# Lowering the sound speed to test a scattering code

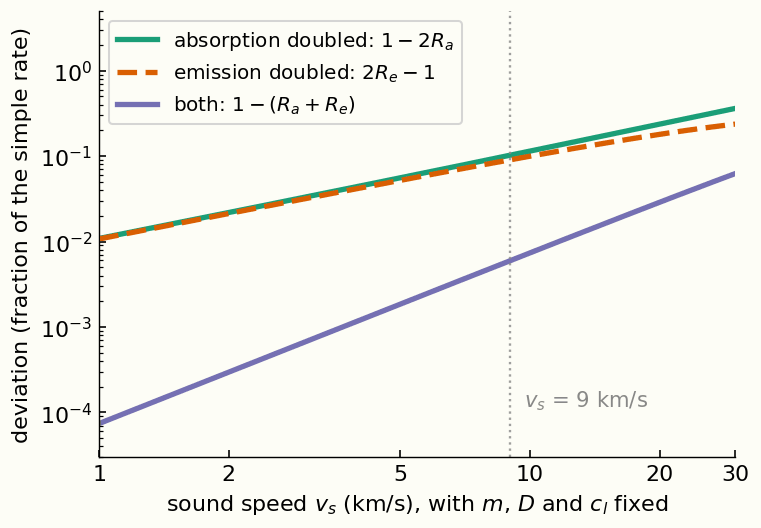

**Problem.** A golden-rule code computes how fast longitudinal acoustic phonons relax the momentum of a 100 meV electron at 300 K, in a one-valley deformation-potential model with an almost empty band. Absorption contributes $R_a$ and emission $R_e$, both in units of the simple rate, which assumes elastic collisions and classical phonon numbers. To test the code against that rate, you lower $v_s$ while holding the mass $m$, deformation potential $D$ and elastic constant $c_l$ fixed.

How low must $v_s$ go for 1% agreement (a) with both processes, and (b) with absorption alone, doubled? (c) What does a tolerance of 0.01% cost?

**Solution.**

**(a)** Follow the blue curve to $10^{-2}$. It gets there near 12 km/s, so the model's own 9 km/s already passes.

**(b)** The teal curve is still just above $10^{-2}$ at the left edge. Continuing its line gives about 0.9 km/s.

**(c)** Compare the slopes. Over the decade from 1 to 10 km/s, teal rises about tenfold and blue about a hundredfold. A tolerance 100 times tighter therefore divides $v_s$ by 10 with both processes, which you can check where blue crosses $10^{-4}$. With absorption alone it divides $v_s$ by 100, to about 0.009 km/s.

**Why the orders differ.** Reversing the sign of $v_s$ in the absorption integral turns it into the emission integral. For small $v_s$, with constants $a$ and $b$,

$$R_a\approx\tfrac12-av_s-bv_s^2,\qquad R_e\approx\tfrac12+av_s-bv_s^2.$$

The sum loses its linear term, as a central difference does. A test that converges only linearly thus points to unbalanced channels.

**Check.** The definitions give, exactly,

$$1-(R_a+R_e)=\tfrac12\left[(1-2R_a)-(2R_e-1)\right].$$

Blue must be half the gap between teal and orange. Read those two at 30 km/s, halve their difference, and compare it with the end of the blue curve.